Dear colleague,

Pipelining your cross-chip bus shortens the clock period and lengthens the latency. The number of stages that makes the product of the two least follows from the model below. I first give an attempt that reaches a wrong answer, then its repair.

## The bus and the conventions

The copper bus is 15 mm long and is driven by identical repeater sections. I take each section to be 0.1 mm long with a delay of 4 ps; both are assumed parameters, so the numbers below belong to this model line. There are then $m=$ 150 sections, and their delays add up to a total wire delay $D=m\tau=$ 600 ps, where $\tau$ is the delay of one section.

Registers cut the wire into $n$ equal stages. They sit at section boundaries, so $n$ divides $m$, and they are taken to leave $\tau$ unchanged. All registers receive the same clock edge at the same moment. The overhead $t=$ 20 ps is the clock-to-output delay of the register that launches a stage plus the setup time of the register that captures its output. Each stage therefore contains one full overhead.

The period $P$ is the shortest clock period that lets a datum cross one stage:

$$P=\frac{D}{n}+t .$$

The latency $L$ runs from the clock edge that launches a datum into the first stage to the edge that captures it at the end of the last. Each wire accepts one datum per period, so $LP$ is the latency divided by the data rate of a wire. A small value rewards a short wait and a high rate together.

## A wrong attempt

> **This attempt is wrong, and so is its conclusion.**
>
> 1. The period is $P=D/n+t$.
> 2. Registers add no wire, so the latency stays at $L=D$ for every $n$.
> 3. The product is therefore
> $$LP=D\left(\frac{D}{n}+t\right)=\frac{D^2}{n}+Dt .$$
> 4. Its derivative with respect to $n$ is $-D^2/n^2$, which is negative. The product falls with every added stage and tends to $Dt$ as $n\to\infty$.
> 5. The best bus has a register at every section boundary, $n=m=$ 150. Its period is 24 ps, its latency is 0.600 ns and its product is 0.0144 ns².

## The symptom

Count clock cycles. A datum advances by one stage per cycle, so it needs $n$ cycles to cross $n$ stages. The attempt allows it

$$\frac{D}{P}=\frac{D}{D/n+t}=\frac{n}{1+nt/D}$$

cycles, which is less than $n$ whenever $t>0$. For the proposed bus this is 25 cycles for 150 stages, so the datum would have to pass 6.0 stages per cycle.

The limit shows the same contradiction. As $n\to\infty$ the allowed number of cycles tends to the finite value $D/t$, while the number of stages to be crossed grows without bound.

## The faulty line

Line 2 is at fault. It is true that registers add no wire, but it does not follow that they add no time. Line 1 charges the overhead $t$ to every stage, and a datum passes through all $n$ stages. Adding their times gives

$$L=\sum_{j=1}^{n}\left(\frac{D}{n}+t\right)=nP=D+nt .$$

The calculus in line 4 is sound; it was applied to the wrong function.

## The mended derivation

With the correct latency the product is

$$LP=(D+nt)\left(\frac{D}{n}+t\right)=\frac{(D+nt)^2}{n}=\frac{D^2}{n}+2Dt+nt^2 .$$

The first term falls with $n$ and the last one rises. To find the minimum, use $(D+nt)^2=(D-nt)^2+4nDt$:

$$LP=4Dt+\frac{(D-nt)^2}{n}.$$

The second term is never negative, and it vanishes when $nt=D$. Treating $n$ as a continuous positive variable, the minimum is therefore at

$$\boxed{\,n_{\rm opt}=\frac{D}{t},\qquad P=2t,\qquad L=2D,\qquad LP=4Dt\,}$$

At the optimum the wire delay in each stage equals the register overhead. Half of the latency is then spent in wire and half in registers.

The derivative confirms the position:

$$\frac{d(LP)}{dn}=t^2-\frac{D^2}{n^2},$$

which is negative below $n=D/t$ and positive above it.

The balance can also be read from fractional changes. With $x=nt/D$, the ratio of total overhead to wire delay,

$$\frac{d\ln L}{d\ln n}=\frac{x}{1+x},\qquad \frac{d\ln P}{d\ln n}=-\frac{1}{1+x}.$$

A small fractional increase in $n$ lengthens the latency and shortens the period by equal fractions when $x=1$. Line 2 of the attempt set the first of these two rates to zero, which removed the cost of a deeper pipeline and left its benefit.

For your bus, $D/t=$ 30. This is a whole number that divides $m$, so the continuous minimum is also the minimum over the permitted designs. Each stage holds $t/\tau=$ 5 repeater sections and is 0.50 mm long.

The correct product turns upward beyond $n=$ 30. The figure shows it against the number of stages, treated as continuous, together with the product from the wrong attempt, both for $D=$ 600 ps and $t=$ 20 ps. The wrong curve keeps falling up to a register at every section boundary, so it shows no sign of the optimum.

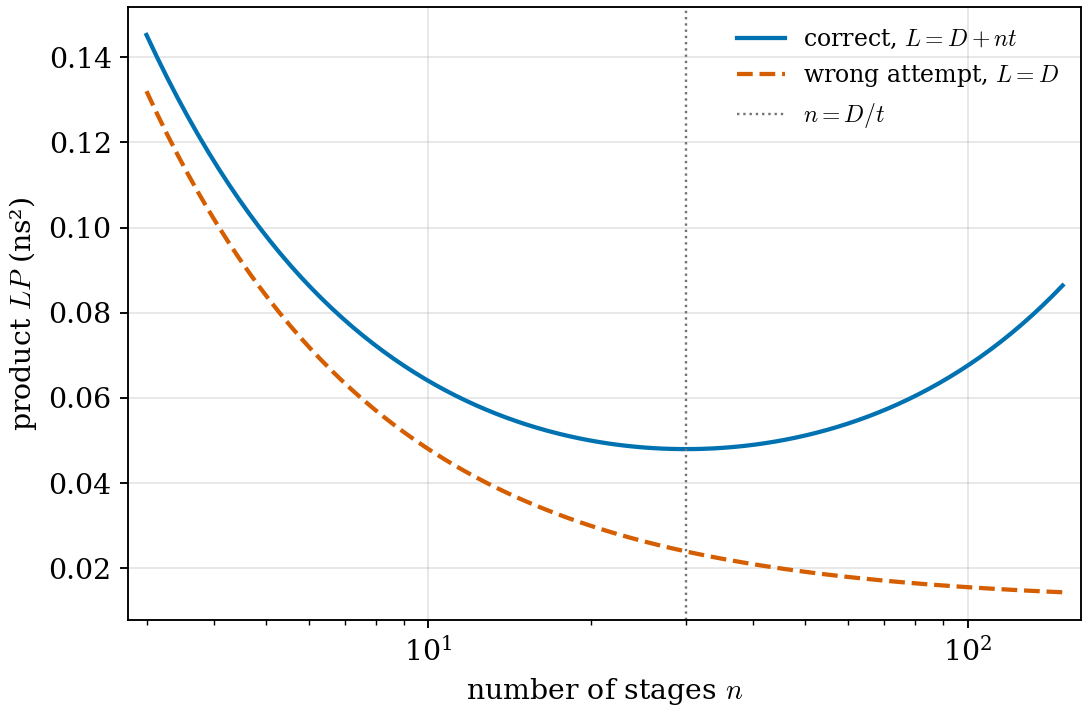

## The size of the error

The table compares the claim with what the two designs deliver.

| | Stages | Period (ps) | Latency (ns) | Product (ns²) |
|---|---:|---:|---:|---:|
| Claimed by the wrong attempt | 150 | 24 | 0.600 | 0.0144 |
| The same design, correct latency | 150 | 24 | 3.60 | 0.0864 |
| Optimum | 30 | 40 | 1.20 | 0.0480 |

Two errors need to be kept apart. The first is in the prediction: the latency of the proposed bus, and with it the product, is larger than claimed by the factor

$$1+\frac{mt}{D}=1+\frac{t}{\tau},$$

which is 6.0 here.

The second is in the design. Dividing the product by its minimum gives

$$\frac{LP}{4Dt}=\frac{(1+x)^2}{4x}.$$

A register at every section boundary means $x=t/\tau$, and the ratio is 1.8. The bus built on the wrong advice has a product 80 percent above the minimum. It gains a shorter period, but its latency is 3.0 times that of the optimum.

Both factors depend on $t/\tau$ alone. A longer bus made of the same sections and registers, again with a register at every boundary, would show the same relative errors.

The ratio is also unchanged when $x$ is replaced by $1/x$. The overdivided bus with 150 stages therefore has the same product as one with 6 stages, whose period is 120 ps and whose latency is 0.720 ns. If you measure the product alone, these two designs look identical; a measurement of the latency tells them apart.